\section*{Premises and conventions}

I seek the sheet resistance $R_s$ of a diffused emitter that maximises the power of a solar cell at a given finger pitch and illumination. The quantity I vary is the donor dose. I write $q$ for the elementary charge, $k$ for the Boltzmann constant, $T$ for the uniform temperature and $V_t=kT/q$ for the thermal voltage. Powers and current densities are taken per unit cell area, and they count as positive when the cell delivers them. My premises are the following.

\begin{enumerate}
\item[A1.] The emitter is an n-type phosphorus layer on a p-type base, contacted by long parallel fingers of pitch $s$. The fingers have zero width, so $s$ is also the gap between them. Fingers, contacts and base have no resistance. The emitter is thin compared with $s$ and carries lateral current as an ohmic sheet.
\item[A2.] The cell is in a steady state. The photocurrent density $J_L$ is uniform and independent of the dose.
\item[A3.] Each element of area is a diode of ideality one. At the local junction voltage $U$ it delivers the current density
\begin{equation}
j = J_L - J_0\, e^{U/V_t}. \label{eq:diode}
\end{equation}
This is the diode law with the thermal generation term $J_0$ dropped beside $J_L$, so I require $J_0 \ll J_L$.
\item[A4.] The emitter is in low injection and its donors are fully ionised, so the electron density $n$ equals the donor density $N(z)$ at depth $z$. The quasi-Fermi levels are split by $qU$ throughout its depth, so the hole density $p$ obeys $np = n_i^2 e^{U/V_t}$. Its volume recombination is of Auger type, with rate $Cn^2p$. The coefficient $C$, the effective intrinsic density $n_i$ and the electron mobility $\mu$ are independent of depth and dose.
\item[A5.] All other recombination, in the base and at the surfaces, adds to $J_0$ a term $J_{0b}>0$ that is independent of the dose.
\item[A6.] I keep the terminal voltage at a given current to first order in the ratio of the lateral voltage drop to $V_t$. I lift this premise in a later section to find what the higher orders do to the optimum.
\end{enumerate}

\section*{Saturation current and sheet resistance}

I first express the conductance and the recombination of the emitter through its dose $Q=\int N\,dz$, the integral running over the neutral layer. The conductivity at depth $z$ is $q\mu N(z)$, and slices at different depths conduct in parallel. Hence
\begin{equation}
\frac{1}{R_s} = \int q\mu N\,dz = q\mu Q. \label{eq:sheet}
\end{equation}
By A4 the hole density is $p = n_i^2 e^{U/V_t}/N$, so the Auger rate is $C n_i^2 N e^{U/V_t}$, which is linear in $N$. Each recombination event removes one electron-hole pair from the delivered current. The current density lost in the emitter is therefore
\begin{equation}
q\int C N^2 p\,dz = q\,C n_i^2\, Q\, e^{U/V_t}.
\end{equation}
This has the voltage dependence of \eqref{eq:diode}, and its prefactor is the emitter's part of $J_0$. I eliminate $Q$ with \eqref{eq:sheet} and add the term from A5:
\begin{equation}
J_0 = J_{0b} + \frac{c}{R_s}, \qquad c = \frac{C n_i^2}{\mu}. \label{eq:J0}
\end{equation}
The constant $c$ has the unit of voltage per area. The shape of the profile has dropped out of both integrals, so under A4 two diffusions with the same dose give the same $R_s$ and the same emitter term $c/R_s$. For later use I define the emitter's share of the recombination,
\begin{equation}
f = \frac{c/R_s}{J_0} = \frac{c}{J_{0b}R_s + c}, \qquad 1-f = \frac{J_{0b}}{J_0}. \label{eq:f}
\end{equation}
It falls monotonically from 1 to 0 as $R_s$ rises from zero to infinity. Differentiating \eqref{eq:J0} gives $d\ln J_0/d\ln R_s = -f$.

\section*{Lateral transport}

I place two neighbouring fingers at $x=0$ and $x=s$ and take the base as the zero of potential. The n-type side is the negative terminal, so the emitter is at the potential $-U(x)$. At the fingers $U$ equals the terminal voltage $V$.

Let $K(x)$ be the conventional current in the sheet per unit finger length, positive along $+x$. Ohm's law makes it equal to minus the potential gradient divided by $R_s$. The delivered current passes from the sheet through the junction into the base, so charge conservation removes $j\,dx$ from $K$ over a strip of width $dx$. These two statements read
\begin{equation}
K = \frac{1}{R_s}\frac{dU}{dx}, \qquad \frac{dK}{dx} = -j. \label{eq:ohm}
\end{equation}
Eliminating $K$ gives the boundary-value problem
\begin{equation}
\frac{d^2U}{dx^2} = -R_s\left(J_L - J_0\, e^{U/V_t}\right), \qquad U(0)=U(s)=V. \label{eq:bvp}
\end{equation}
I denote the average over $0\le x\le s$ by angle brackets. The terminal current density is $J=\langle j\rangle$. A uniform $U$ that makes $j$ vanish solves \eqref{eq:bvp} with $J=0$, so the open-circuit voltage is
\begin{equation}
V_{oc} = V_t \ln\frac{J_L}{J_0}. \label{eq:voc}
\end{equation}
No lateral current flows in this state, and $R_s$ enters $V_{oc}$ through $J_0$.

\section*{Terminal voltage at a given current}

I now fix $J$ in the range $0<J<J_L$ and solve for $V$. I measure the junction voltage from its value at the fingers by $\psi = (U-V)/V_t$. Averaging \eqref{eq:diode} over the pitch gives
\begin{equation}
J_L - J = J_0\, e^{V/V_t}\,\langle e^{\psi}\rangle. \label{eq:mean}
\end{equation}
Taking the logarithm, I obtain
\begin{equation}
V = V_t \ln\frac{J_L-J}{J_0} - V_t\Lambda, \qquad \Lambda = \ln\langle e^{\psi}\rangle. \label{eq:V}
\end{equation}
The first term is the voltage of a cell with an equipotential emitter, and $V_t\Lambda$ is the voltage lost to lateral transport. To find $\Lambda$ I introduce
\begin{equation}
\xi = \frac{x}{s}, \qquad \epsilon = \frac{J R_s s^2}{12 V_t}, \qquad \delta = \frac{J_L-J}{J}. \label{eq:scaled}
\end{equation}
By \eqref{eq:mean} the local recombination current is $J_0 e^{U/V_t} = (J_L-J)\,e^{\psi-\Lambda}$. I insert this in \eqref{eq:bvp}, write $J_L=J(1+\delta)$ and multiply by $s^2/V_t$. With primes for derivatives with respect to $\xi$, the result is
\begin{equation}
\psi'' = -12\,\epsilon\left[1 + \delta\left(1 - e^{\psi-\Lambda}\right)\right], \qquad \psi(0)=\psi(1)=0. \label{eq:psi}
\end{equation}
The saturation current has disappeared from this problem, so $\Lambda$ is a function of $\epsilon$ and $\delta$.

At $\epsilon=0$ both $\psi$ and $\Lambda$ vanish. The factor $1-e^{\psi-\Lambda}$ is therefore of order $\epsilon$, and it first affects $\psi$ at order $\epsilon^2$. Writing $\psi=\epsilon g + O(\epsilon^2)$, I am left with $g''=-12$ and $g(0)=g(1)=0$. Two integrations give
\begin{equation}
g = 6\,\xi(1-\xi), \qquad \langle g\rangle = 6\left(\frac12-\frac13\right) = 1. \label{eq:g}
\end{equation}
To this order the mean lateral drop is $\epsilon V_t$, which identifies $\epsilon$ as the expansion parameter of A6. The largest drop lies midway between the fingers and is $\tfrac32\epsilon V_t$. Since $\langle e^{\psi}\rangle = 1+\epsilon\langle g\rangle+O(\epsilon^2)$, premise A6 amounts to $\Lambda=\epsilon$, and \eqref{eq:V} becomes
\begin{equation}
V = V_t \ln\frac{J_L-J}{J_0} - \frac{J R_s s^2}{12}. \label{eq:V1}
\end{equation}

I can identify the last term through the Joule heat. From \eqref{eq:ohm} and \eqref{eq:g}, the sheet current at leading order is $K=J(s/2-x)$. The heat released per unit area is $R_sK^2$, and its average is
\begin{equation}
\frac{R_s J^2}{s}\int_0^s \left(\frac{s}{2}-x\right)^2 dx = \frac{J^2 R_s s^2}{12}. \label{eq:joule}
\end{equation}
This is $J$ times the voltage subtracted in \eqref{eq:V1}. The sheet thus acts as a series resistance $R_s s^2/12$ for unit cell area.

\section*{The optimum at a given current}

The delivered power density is $P=JV$. I substitute \eqref{eq:J0} in \eqref{eq:V1} and separate the part that does not contain $R_s$:
\begin{equation}
P(J,R_s) = J V_t \ln\frac{J_L-J}{J_{0b}} - W(J,R_s), \label{eq:P}
\end{equation}
\begin{equation}
W(J,R_s) = \frac{J^2 R_s s^2}{12} + J V_t \ln\left(1+\frac{c}{J_{0b}R_s}\right). \label{eq:W}
\end{equation}
The first term of $W$ is the lateral ohmic loss \eqref{eq:joule}. The second is $J\,\Delta V_{oc}$, where $\Delta V_{oc}=V_t\ln(J_0/J_{0b})$ is, by \eqref{eq:voc}, the open-circuit voltage lost through emitter recombination. Maximising the power at a given current is therefore the same as minimising the sum of these two losses.

I differentiate \eqref{eq:W} at fixed $J$ and use \eqref{eq:f} and \eqref{eq:scaled}:
\begin{equation}
\frac{\partial W}{\partial R_s} = \frac{J^2 s^2}{12} - \frac{J V_t\, c}{J_{0b}R_s^2 + cR_s} = \frac{J V_t}{R_s}\,(\epsilon - f). \label{eq:dW}
\end{equation}
As $R_s$ rises, $\epsilon$ grows from zero without bound while $f$ falls from 1. The difference $\epsilon-f$ changes sign once, from negative to positive. Hence $W$ has a single stationary point, and that point is its global minimum. The condition is $\epsilon=f$: at the optimum the mean lateral drop equals the thermal voltage times the emitter's share of the recombination. Setting \eqref{eq:dW} to zero and clearing the denominator, I obtain under A1 to A6
\begin{equation}
\boxed{\,J_{0b}R_s^2 + cR_s = \frac{12\,c\,V_t}{J s^2}\,} \label{eq:opt}
\end{equation}

To solve this I define two sheet resistances,
\begin{equation}
R_e = \frac{12 V_t}{J s^2}, \qquad R_c = \frac{c}{J_{0b}}. \label{eq:scales}
\end{equation}
At $R_s=R_e$ the mean lateral drop is $V_t$. At $R_s=R_c$ the emitter recombines as much as the rest of the cell. Dividing \eqref{eq:opt} by $c$ gives $R_s^2/R_c+R_s=R_e$. The product of the two roots is $-R_eR_c$, so one of them is positive. I take that root and rationalise its numerator. Since $\epsilon=R_s/R_e$ and $\epsilon=f$, the ratio of the root to $R_e$ is the share $f_*$ at the optimum:
\begin{equation}
R_* = f_* R_e, \qquad f_* = \frac{2}{1+\sqrt{1+4R_e/R_c}}. \label{eq:root}
\end{equation}
By \eqref{eq:sheet} the dose that the diffusion has to leave in the emitter is
\begin{equation}
Q_* = \frac{1}{q\mu R_*}. \label{eq:dose}
\end{equation}

Emitter recombination dominates when $f_*$ approaches 1, which by \eqref{eq:root} means $R_e\ll R_c$. Expanding the square root gives $f_*=1-R_e/R_c+O(R_e^2/R_c^2)$, so in this limit
\begin{equation}
R_* \to R_e = \frac{12 V_t}{J s^2}. \label{eq:emitter}
\end{equation}
The constant $c$ has cancelled. The reason is that for $J_0=c/R_s$ it shifts the voltage by an amount independent of $R_s$, which leaves the position of the maximum unchanged. Because $f_*<1$ for every $J_{0b}>0$, the value $R_e$ is an upper bound on $R_*$.

In the opposite limit, $R_e\gg R_c$, the same root gives $R_*=\sqrt{R_eR_c}-R_c/2$ plus terms that vanish as $R_e/R_c$ grows. Its leading term is
\begin{equation}
R_* \simeq \frac{1}{s}\sqrt{\frac{12\,c\,V_t}{J\,J_{0b}}}.
\end{equation}
Between the limits I find the sensitivity by differentiating $R_*^2/R_c+R_*=R_e$ at fixed $R_c$. With $R_*=f_*R_e$ and $R_*^2/R_c=(1-f_*)R_e$, this gives
\begin{equation}
\frac{d\ln R_*}{d\ln R_e} = \frac{R_e}{2R_*^2/R_c+R_*} = \frac{1}{2-f_*}.
\end{equation}
Pitch and current thus enter through the product $Js^2$, and the optimum falls with this product at a logarithmic slope whose magnitude lies between $\tfrac12$ and 1.

\section*{The operating current}

Equation \eqref{eq:opt} holds at any prescribed $J$. To obtain the greatest power I must also choose $J$. Along the curve $R_s=R_*(J)$ the derivative $\partial P/\partial R_s$ vanishes, so the total derivative of $P$ with respect to $J$ equals the partial one. From \eqref{eq:V1}, with $\epsilon=f_*$,
\begin{equation}
\frac{dP}{dJ} = V_t\left[\ln\frac{J_L-J}{J_0} - \frac{J}{J_L-J} - 2f_*\right]. \label{eq:dP}
\end{equation}
I put $v=J/(J_L-J)=1/\delta$, so that $J=J_Lv/(1+v)$ and $J_L-J=J_L/(1+v)$. By \eqref{eq:f}, $J_0=J_{0b}/(1-f_*)$. The bracket then vanishes when
\begin{equation}
\ln\frac{(1-f_*)J_L}{J_{0b}} = v + \ln(1+v) + 2f_*. \label{eq:v}
\end{equation}
Here $f_*$ is the function of $v$ that follows from \eqref{eq:root} with $R_e=12V_t(1+v)/(J_Ls^2v)$.

As $v$ rises from zero, $R_e$ falls from infinity and $f_*$ rises from zero. The left side of \eqref{eq:v} therefore falls from $\ln(J_L/J_{0b})$, which is positive by A3, while the right side rises from zero without bound. There is one root, and at it $dP/dJ$ changes from positive to negative. This root gives the global maximum of \eqref{eq:P} over both variables. The current density to be used in \eqref{eq:opt} for the best cell is thus the one at the maximum-power point, which I call $J_m$.

At this point \eqref{eq:dP} makes the logarithm in \eqref{eq:V1} equal to $v+2f_*$, and the ohmic term subtracts $f_*V_t$. The operating point is
\begin{equation}
J_m = \frac{v}{1+v}\,J_L, \qquad V_m = V_t\,(v+f_*), \qquad P_m = J_mV_m. \label{eq:mpp}
\end{equation}

\section*{Tolerance to the dose}

Suppose that the diffusion leaves the dose $Q_*/m$, so that $R_s=mR_*$. I hold the current at $J_m$. The ohmic loss then changes from $J_mV_tf_*$ to $J_mV_tf_*m$. The emitter's part of $J_0$ is divided by $m$, so $J_0$ is multiplied by $1-f_*+f_*/m$. I insert both changes in \eqref{eq:W} and divide by $P_m$ from \eqref{eq:mpp}. The fraction of the power lost is
\begin{equation}
\frac{\Delta P}{P_m} = \frac{f_*(m-1) + \ln\left(1-f_*+f_*/m\right)}{v+f_*}. \label{eq:tol}
\end{equation}
Moving the current to the new maximum-power point cannot lower the power, so \eqref{eq:tol} is an upper bound on the loss of the readjusted cell.

For small errors I expand in $\lambda=\ln m$. The first term of the numerator is $f_*\lambda+f_*\lambda^2/2$ and the second is $-f_*\lambda+f_*(1-f_*)\lambda^2/2$, each up to order $\lambda^3$. The linear terms cancel and leave
\begin{equation}
\frac{\Delta P}{P_m} = \frac{f_*(2-f_*)}{2(v+f_*)}\,\lambda^2 + O(\lambda^3).
\end{equation}

\section*{Beyond first order in the lateral drop}

The optimum has $\epsilon=f_*$, so the expansion parameter of A6 approaches 1 in the limit \eqref{eq:emitter}. I therefore lift A6 and return to \eqref{eq:V}, which rests on A1 to A5. At fixed $J$ the parameter $\delta$ is fixed and $\epsilon$ is proportional to $R_s$. With $d\ln J_0/d\ln R_s=-f$, the voltage is stationary when
\begin{equation}
\epsilon\,\frac{\partial\Lambda}{\partial\epsilon} = f. \label{eq:general}
\end{equation}
For $\Lambda=\epsilon$ this is the condition found above.

For the next order I write $\psi=\epsilon g+\epsilon^2\psi_2+O(\epsilon^3)$. Then $e^{\psi-\Lambda}=1+\epsilon(g-1)+O(\epsilon^2)$, and the terms of order $\epsilon^2$ in \eqref{eq:psi} give $\psi_2''=12\,\delta\,(g-1)$. From \eqref{eq:g} I have $g'^2=36-24g$, and hence $(g^2)''=2g'^2+2gg''=72(1-g)$. The solution that vanishes at both fingers is therefore $\psi_2=-\delta g^2/6$. Its average follows from $\langle g^2\rangle=6/5$ as $\langle\psi_2\rangle=-\delta/5$. Expanding the logarithm in the definition of $\Lambda$ through second order, I find
\begin{equation}
\Lambda = \epsilon + \epsilon^2\left[\langle\psi_2\rangle + \frac{\langle g^2\rangle-\langle g\rangle^2}{2}\right] = \epsilon + \frac{1-2\delta}{10}\,\epsilon^2. \label{eq:second}
\end{equation}
To this order \eqref{eq:general} reads
\begin{equation}
\epsilon + b\,\epsilon^2 = f, \qquad b = \frac{1-2\delta}{5}. \label{eq:opt2}
\end{equation}
For $\delta<\tfrac12$ the coefficient $b$ is positive. The left side then rises with $R_s$ and exceeds $\epsilon$, so there is one positive root $R_2$, and it lies below $R_*$. At that root $f>f_*$ and $\epsilon<f_*$, so $\epsilon=f/(1+b\epsilon)$ exceeds $f_*/(1+bf_*)$. The root is thus confined to
\begin{equation}
\frac{R_*}{1+bf_*} < R_2 < R_*. \label{eq:bracket}
\end{equation}

In the limit $\delta\to0$, where the recombination current is a vanishing part of $J$, I can keep all orders in $\epsilon$. Equation \eqref{eq:psi} is then solved by $\psi=\epsilon g$. Writing $g=\tfrac32-6(\xi-\tfrac12)^2$ turns the average of $e^{\psi}$ into a Gaussian integral:
\begin{equation}
\Lambda = \frac{3\epsilon}{2} + \ln\left[\sqrt{\frac{\pi}{6\epsilon}}\;\mathrm{erf}\sqrt{\frac{3\epsilon}{2}}\right], \qquad \epsilon\,\frac{d\Lambda}{d\epsilon} = \frac{3\epsilon-1+e^{-\Lambda}}{2}. \label{eq:erf}
\end{equation}
The first and second derivatives of $\Lambda$ are the mean and the variance of $g$ under the weight $e^{\epsilon g}$. Both are positive, so $\epsilon\,d\Lambda/d\epsilon$ rises monotonically and \eqref{eq:general} has one root. For a dominant emitter, $f=1$, the root is $\epsilon_1=0.870$. The distributed junction in this limit thus has its optimum at $\epsilon_1R_e$, and \eqref{eq:emitter} is the first-order form of that result. For $f=1$ the voltage \eqref{eq:V} is $V_t(\ln\epsilon-\Lambda)$ plus a constant, so choosing $R_e$ in place of $\epsilon_1R_e$ costs $[\Lambda(1)-\Lambda(\epsilon_1)+\ln\epsilon_1]\,V_t=0.011\,V_t$.

\section*{Numerical illustration}

I take a phosphorus emitter with finger pitch $s=0.2$ mm at 20 suns and $T=300$ K. The remaining inputs are assumed parameters of a model cell, and the results belong to that model. I assume a photocurrent density of $40\ \mathrm{mA/cm^2}$ per sun, proportional to the illumination, and $J_{0b}=2 \times 10^{-14}\ \mathrm{A/cm^2}$. For the emitter I assume $C=3 \times 10^{-31}\ \mathrm{cm^6/s}$, $n_i=4 \times 10^{10}\ \mathrm{cm^{-3}}$ and $\mu=100\ \mathrm{cm^2/(V\,s)}$.

These inputs give $V_t=25.85$ mV and $J_L=0.800\ \mathrm{A/cm^2}$. From \eqref{eq:J0} and \eqref{eq:scales} I get $c=4.80 \times 10^{-12}\ \mathrm{V/cm^2}$ and $R_c=240\ \Omega$ per square. The root of \eqref{eq:v} is $v=26.7$, so that $J_m=0.771\ \mathrm{A/cm^2}$ and $R_e=1006\ \Omega$ per square. Equations \eqref{eq:root} and \eqref{eq:dose} then give $f_*=0.384$ and
\begin{equation}
R_* = 386\ \Omega\ \text{per square}, \qquad Q_* = 1.62 \times 10^{14}\ \mathrm{cm^{-2}}.
\end{equation}

At this dose $J_0=3.24 \times 10^{-14}\ \mathrm{A/cm^2}$, which meets the requirement $J_0\ll J_L$ of A3, and $V_{oc}=797$ mV. If the dose fills a uniform layer of assumed depth 100 nm, the donor density is $1.62 \times 10^{19}\ \mathrm{cm^{-3}}$. The ratio $p/N$ at open circuit is then $n_i^2J_L/(J_0N^2)=1.5 \times 10^{-4}$, which meets the low-injection requirement of A4.

The cell delivers $P_m=541\ \mathrm{mW/cm^2}$ at $V_m=701$ mV. The two losses that the optimum balances are a mean lateral drop of 9.92 mV and an open-circuit voltage loss of 12.5 mV. Together they make $W=17.3\ \mathrm{mW/cm^2}$.

By \eqref{eq:tol}, half the optimum dose costs 0.63\,\% of the power at fixed current, and twice the optimum dose costs 0.49\,\%. Since $f_*<\tfrac12$, the emitter supplies less than half of the recombination in this cell. The limiting formula \eqref{eq:emitter} would give a sheet resistance 2.61 times the optimum and would cost 1.3\,\% of the power.

The sum of the two losses has a broad minimum of 22.4 mV at $R_*$, where the rise of the lateral drop just offsets the fall of $\Delta V_{oc}$, while the limiting value $R_e$ lies well up the ohmic side. The figure shows the two terms of \eqref{eq:W} and their sum, each divided by the current density, against $R_s$ at fixed $J=J_m=0.771\ \mathrm{A/cm^2}$, $s=0.2$ mm and $R_c=240\ \Omega$ per square.

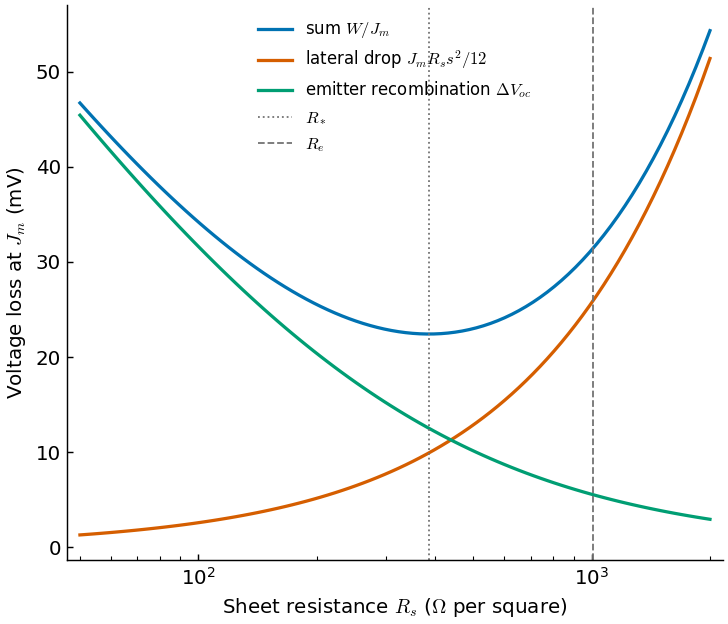

Finally I evaluate the second-order condition at the same current, where $\delta=0.0374$ and $b=0.185$. The lower bound in \eqref{eq:bracket} is $360\ \Omega$ per square, and the root of \eqref{eq:opt2} is $R_2=370\ \Omega$ per square, which is 4.0\,\% below $R_*$. With $\Lambda$ from \eqref{eq:second}, moving from $R_*$ to $R_2$ raises the terminal voltage by 0.014 mV. At second order the design value $R_*=386\ \Omega$ per square from \eqref{eq:opt} therefore gives up a fraction $2.0 \times 10^{-5}$ of $P_m$.